Appendix: Response of the saturation current of a p-channel IGBT to its base

Question

A model 15 kV p-channel 4H-SiC IGBT is biased slightly above threshold. Its p-type drift layer is the base of the internal npn transistor. How does the saturation current density J respond when one of four quantities is doubled or halved?
(a) The channel current density J_ch is doubled.
(b) The electron lifetime τ is halved.
(c) The voltage V across the depletion layer is doubled.
(d) The acceptor density N_A is doubled.
All other inputs keep their baseline values. Currents and voltages are magnitudes.

Model

The n⁺ emitter injects electrons at x = 0 with unit efficiency. The neutral base ends at x = W, where the depletion layer of the n-body junction begins. Injection is low-level, electrons move in the base by diffusion alone, and their equilibrium density is set to zero. The depletion layer is one-sided and free of generation, recombination and multiplication. The saturated channel delivers a hole current independent of V.

With diffusion coefficient D and L = √(Dτ), the equation n″ = n/L² and the condition n(W) = 0 give

n(x) = n(0) sinh[(W − x)/L] / sinh(W/L).

The ratio of the electron currents at x = W and x = 0 is the ratio of the slopes there:

α = 1/cosh(W/L).

Unit injection efficiency makes the electron current at x = 0 equal to J. At x = W the total is J = J_ch + αJ, so

J = J_ch/(1 − α).

For drift-layer thickness d and permittivity ε, the neutral width is

W = d − x_d, x_d = √(2εV/(qN_A)).

Prediction by reasoning

(a) α does not contain J_ch, so J doubles.

(b) L shrinks by √2, so W/L grows by √2. α falls, and J falls. Since 1 − J_ch/J = α, a fall in α can remove at most the fraction α of the baseline current.

(c) x_d grows by √2, W shrinks, and J rises. This rise has no such bound: for W ≪ L, J approaches 2J_ch(L/W)².

(d) x_d shrinks by √2, W grows, and J falls, within the same bound as in (b). The depletion edge moves √2 times less far than in (c).

Calculation

The assumed parameters are d = 300 µm, N_A = 2 × 10¹⁴ cm⁻³, relative permittivity 10, D = 20 cm²/s, τ = 5 µs and J_ch = 0.1 mA/cm². The baseline voltage is V = 5 kV. At 15 kV the depletion width is 288 µm, less than d.

Baseline: W = 134 µm, L = 100 µm, α = 0.491, J = 0.196 mA/cm².

(a) J = 0.393 mA/cm², a factor of 2.
(b) W/L = 1.89, α = 0.295, J = 0.142 mA/cm², a factor of 0.722.
(c) W = 64.9 µm, α = 0.821, J = 0.558 mA/cm², a factor of 2.84.
(d) W = 182 µm, α = 0.314, J = 0.146 mA/cm², a factor of 0.742.

The bound in (b) and (d) is a factor of 1 − α = 0.509, and both results lie above it.

J, relative to its baseline value, is plotted against the factor applied to J_ch, τ, V or N_A in turn, with all other inputs held at their baseline values. The curve for V steepens as the neutral base narrows and is the highest at a factor of 2. Halving τ or doubling N_A lowers J, but leaves it above the horizontal line at the baseline 1 − α.

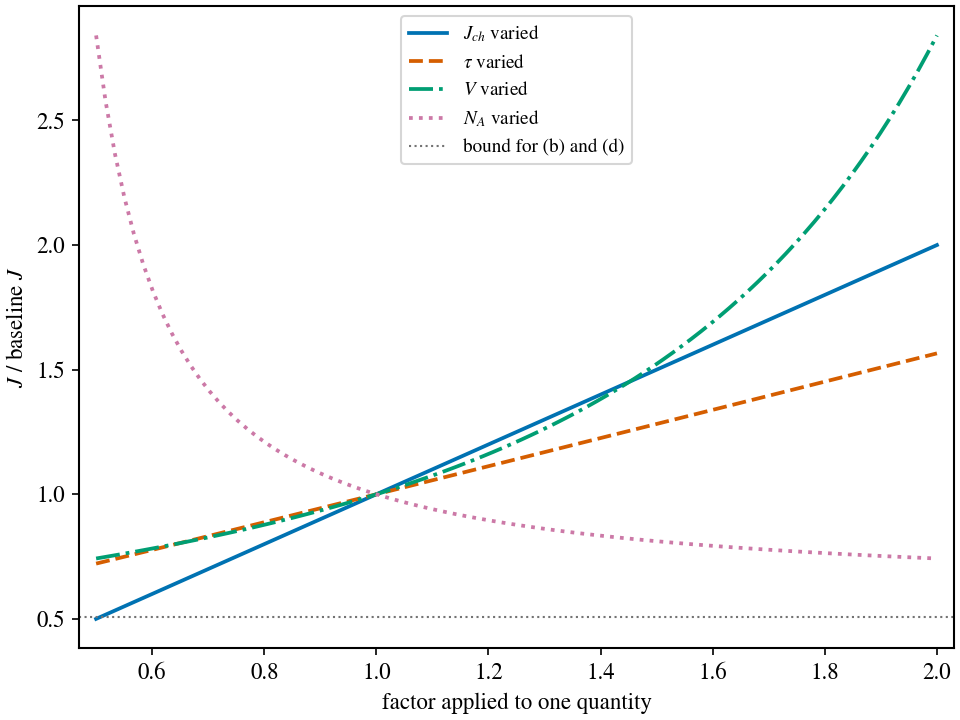

The injected density follows from the slope at the emitter: n(0) = JL tanh(W/L)/(qD). Its largest ratio to N_A among the five states is 0.53 %, consistent with low-level injection.

Answer: J rises in (a) and (c) and falls in (b) and (d). The largest factor of change belongs to the doubled voltage, which narrows the neutral base and raises the transistor gain.